# Where will the curves cross?

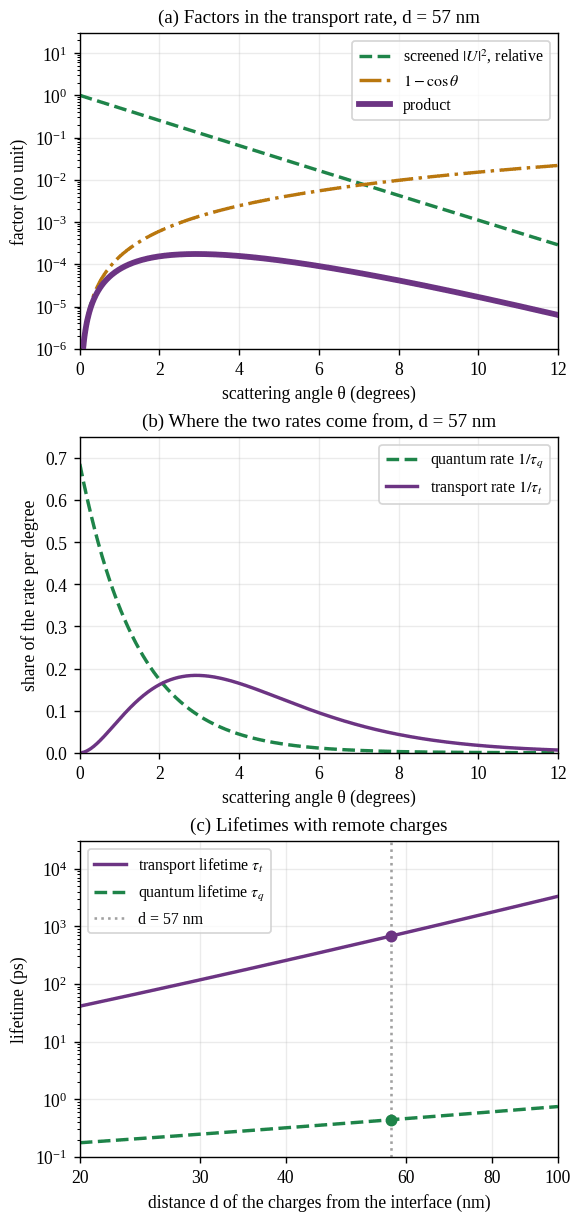

## Exercise

Electrons move in a thin conducting layer at low temperature and are deflected by charged impurities in a parallel plane a distance $d$ away. The figure comes from a model with parameters close to those of a GaAs heterojunction. The electron layer is an ideal sheet with static screening, and the remote charges are the only scatterers counted.

Two lifetimes describe the scattering. The quantum lifetime $\tau_q$ counts every deflection equally. The transport lifetime $\tau_t$ weights a deflection through the angle $\theta$ by $1-\cos\theta$, the fraction of forward momentum lost. Panel (b) shows how each rate is distributed over angle; each curve is normalised to unit area over 0–180°.

Panel (b) is drawn for one distance only. Suppose the charges are moved to $d = 100$ nm, with everything else unchanged.

1. Find the condition that fixes the angle $\theta_\times$ at which the two curves in (b) cross. Test it at 57 nm, using all three panels.
2. Estimate $\theta_\times$ for $d = 100$ nm.
3. Estimate $\theta_\times$ for $d = 20$ nm as well. Is the crossing angle inversely proportional to $d$? Explain your finding, given that the squared screened potential varies as
$$W \propto \frac{e^{-2qd}}{(1+q/q_{TF})^2},$$
where $q \approx k_F\theta$ is the wavevector transferred at small angles, $k_F$ is the Fermi wavevector and $q_{TF}$ is the screening wavevector.

## Solution

**1. The condition.** With a common constant $C$, the two rates are

$$\frac{1}{\tau_q}=C\int_0^\pi W\,d\theta,\qquad \frac{1}{\tau_t}=C\int_0^\pi(1-\cos\theta)\,W\,d\theta .$$

The curves in (b) are the integrands divided by their own integrals, so they are proportional to $\tau_q W$ and $\tau_t(1-\cos\theta)W$. Where they are equal, $W$ cancels:

$$1-\cos\theta_\times=\frac{\tau_q}{\tau_t}.$$

The crossing therefore measures the ratio of the lifetimes, whatever the shape of the potential. There is only one crossing, because $1-\cos\theta$ rises steadily from 0° to 180°.

To test this, find the crossing in (b) and go straight up to the orange curve in (a), which is $1-\cos\theta$ itself. Its height there lies between $6\times10^{-4}$ and $7\times10^{-4}$. The inverse gives $\tau_t/\tau_q$ between about 1400 and 1700. Now read the two dots in (c) and divide the upper value by the lower: the result falls in the same range.

The crossing angle also has a direct meaning. The ratio $\tau_q/\tau_t$ is the average of $1-\cos\theta$ over all scattering events. For small angles $1-\cos\theta\approx\theta^2/2$, so $\theta_\times$ is very nearly the root-mean-square deflection in a single event. The peak of the purple curve in (b) lies at a larger angle: the deflections that contribute most to the transport rate are wider than this typical one.

**2. Charges at 100 nm.** At the right edge of (c), the transport lifetime is about $3.3\times10^3$ ps and the quantum lifetime about 0.75 ps. Hence

$$\frac{\tau_t}{\tau_q}\approx\frac{3300}{0.75}=4400,\qquad 1-\cos\theta_\times\approx2.3\times10^{-4}.$$

The small-angle form gives

$$\theta_\times\approx\sqrt{\frac{2}{4400}}=0.0213\ \text{rad}\approx1.2^\circ .$$

The orange curve in (a) can still be used for a check, since $1-\cos\theta$ doesn't depend on $d$: it passes through $2.3\times10^{-4}$ at this angle. The green and purple curves in (a) would have to be redrawn.

The square root makes the estimate forgiving. An error of 10% in the lifetime ratio changes the angle by only about 5%.

**3. Charges at 20 nm.** At the left edge of (c), the readings are about 41 ps and 0.18 ps, so the ratio is about 230 and

$$\theta_\times\approx\sqrt{\frac{2}{230}}=0.093\ \text{rad}\approx5.3^\circ .$$

Inverse proportionality would require five times the angle found at 100 nm, or about 6.1°. The crossing angle does fall as the charges move away, but somewhat more slowly than $1/d$.

The two factors in $W$ explain this. The exponential suppresses transfers much larger than $1/(2d)$. Acting alone, it would set an angular scale proportional to $1/(k_Fd)$, and $\theta_\times$ would follow $1/d$ as long as the angles stay small. The second factor also suppresses large transfers, but its scale $q_{TF}$ stays put when the charges move.

At 100 nm the exponential has already removed most transfers for which the second factor matters. At 20 nm it lets through wider deflections, and the second factor trims them. This pulls the crossing below the angle expected from $1/d$.

The same reasoning gives the limit for very distant charges. There the second factor approaches 1 over the whole range of $q$ that counts, so $\tau_q\propto d$ and $\tau_t\propto d^3$. Their ratio then grows as $d^2$, which is exactly what a crossing angle proportional to $1/d$ requires.

The run behind this needed 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
